# Linear growth of contact area in dished pads

## Geometry and premises

Two identical circular copper pads of radius $a$ face each other on a common axis, across the plane where the surrounding dielectrics are bonded. Depths are measured from this plane into each wafer. Each pad has an edge recess $d\ge 0$ and a parabolic extra dishing $s>0$, so its depth at radius $r$ is

$$D(r)=d+s\left(1-\frac{r^2}{a^2}\right).$$

Each pad rises by $u$, uniformly over its face, which leaves a gap $g=2(D-u)$. Contact deformation is neglected: a point is in contact where $g\le 0$, and contact leaves the rise unchanged. The contact fraction $f$ is the contact area divided by the pad area.

## A model with two nodes

> **Predict.** How many heights are needed to describe gradual closing, and in which coordinate should you interpolate between them?

One height describes a flat pad, for which $f$ jumps from 0 to 1. For the next larger model, introduce

$$q=1-\frac{r^2}{a^2}.$$

The annulus between $r$ and the rim has area $\pi(a^2-r^2)=\pi a^2q$, so $q$ is the fraction of the pad lying outside $r$. Place one node at the rim ($q=0$) and one at the centre ($q=1$). Their gaps are

$$g_0=2(d-u),\qquad g_1=2(d+s-u).$$

Interpolation with the two basis functions $1-q$ and $q$ gives

$$g(q)=(1-q)\,g_0+q\,g_1=2(d+sq-u).$$

This equals $2(D-u)$ at every radius, so two nodes represent the parabolic pads exactly.

> **Predict.** Where do the pads touch first? Does the factor 2 in the gap survive in $f$?

The gap increases with $q$, so the rim touches first, at $u=d$. The centre touches last, at $u=d+s$. Between these rises, contact covers $0\le q\le q_c$, where $g(q_c)=0$. Since $q$ measures area fraction, $f=q_c$:

$$\boxed{f=\frac{g_0}{g_0-g_1}=\frac{u-d}{s}},\qquad d<u<d+s.$$

The factor 2 cancels because $u$, $d$ and $s$ all refer to one pad. For $u\le d$ the fraction is 0, and for $u\ge d+s$ it is 1.

> **Predict.** Does the contact front also move at a constant rate?

The front lies at $r_c=a\sqrt{1-f}$, so $\mathrm dr_c/\mathrm du=-a^2/(2sr_c)$. It speeds up as it moves inward, while its circumference shrinks in inverse proportion. The contact area $A$ therefore grows at the constant rate

$$\frac{\mathrm dA}{\mathrm du}=-2\pi r_c\frac{\mathrm dr_c}{\mathrm du}=\frac{\pi a^2}{s}.$$

## Numbers for a heated pad

Take a diameter of 1000 nm and $s$ = 1 nm at 293 K. Assume a recess $d$ = 2 nm and a pad height $L$ = 1000 nm.

To find $u$, model the pad as a flat-topped, linearly elastic crystal column with its axis $z$ along [001]. Its base and side wall are rigid, frictionless and non-expanding, and its material constants are independent of temperature. Heating by $\Delta T$ then leaves the lateral strains zero. With linear expansion coefficient $\alpha$ and cubic stiffnesses $C_{11}$, $C_{12}$, the stress-free top requires

$$\sigma_{zz}=C_{11}(\varepsilon_{zz}-\alpha\Delta T)-2C_{12}\,\alpha\Delta T=0.$$

Solving for the axial strain $\varepsilon_{zz}$ gives

$$u=L\varepsilon_{zz}=\kappa\,\Delta T,\qquad \kappa=\alpha L\left(1+\frac{2C_{12}}{C_{11}}\right).$$

The compiled values for copper are $C_{11}$ = 168.3 GPa and $C_{12}$ = 121.2 GPa (Blaschke, room temperature), and $\alpha$ = 16.5 ppm/K (Kaye and Laby Online). The model then has $\kappa$ = 0.0403 nm/K and closes as follows.

| $u$ (nm) | $\Delta T$ (K) | $f$ | $r_c$ (nm) |
|---|---|---|---|
| 2 | 49.7 | 0 | 500 |
| 2.25 | 55.9 | 0.250 | 433 |
| 2.50 | 62.1 | 0.500 | 354 |
| 2.75 | 68.3 | 0.750 | 250 |
| 3 | 74.5 | 1 | 0 |

> **Predict.** Would doubling the recess widen the temperature interval between first and full contact?

First contact occurs at $\Delta T=d/\kappa$ and full contact at $(d+s)/\kappa$. Doubling $d$ moves the onset to $\Delta T$ = 99.3 K, while the interval remains $s/\kappa$ = 24.8 K.

## Comparison with the general statement

Keep the uniform rise and the contact rule, but allow a depth $D=d+s\,p(q)$, where $p$ is continuous and increases strictly from $p(0)=0$ to $p(1)=1$. Define the reduced rise $\xi=(u-d)/s$. For $0<\xi<1$, contact covers the region $p(q)\le\xi$, so

$$p(f)=\xi.$$

The contact fraction is the inverse function of the profile written in the area coordinate. Hence $f=\xi$ holds throughout the interval if and only if $p(q)=q$. Within this class of circular pads, the linear law singles out the parabola of the two-node model.

> **Predict.** Add a third basis function, $p=q+b\,q(1-q)$ with $|b|<1$. For $b>0$, is the contact fraction at $\xi=1/2$ above or below one half?

A positive $b$ deepens the surface between rim and centre, which delays contact. The condition $p(f)=\xi$ becomes $bf^2-(1+b)f+\xi=0$, and its root between 0 and 1 is

$$f=\frac{2\xi}{1+b+\sqrt{(1+b)^2-4b\xi}}.$$

For an assumed $b$ = 0.5, the fraction at $\xi=1/2$ is 0.382, below one half. Setting $b=0$ removes the third basis function and returns $f=(u-d)/s$.

Inverting $p(f)=\xi$ gives the contact fraction from first to full contact, plotted against the reduced rise for the parabola ($b=0$) and for $b=\pm$0.5. All three pads touch first at $\xi=0$ and close fully at $\xi=1$, but only the parabola gives a straight line in between. The deeper profile ($b>0$) lags behind that line, while the shallower one ($b<0$) runs ahead of it.

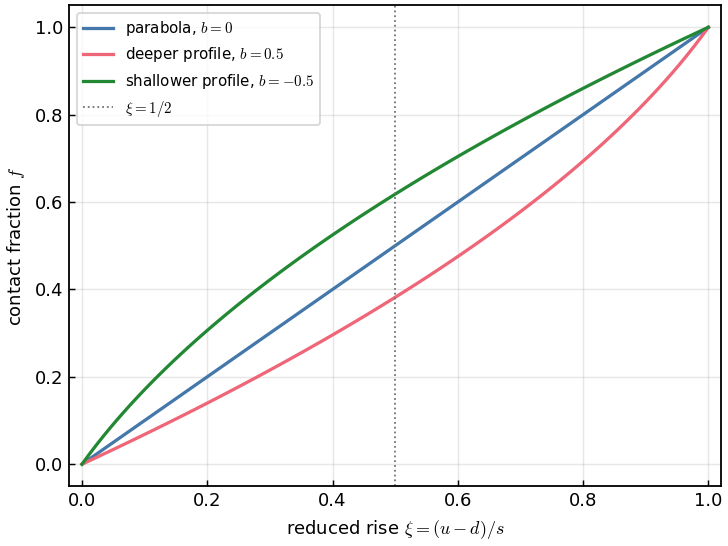

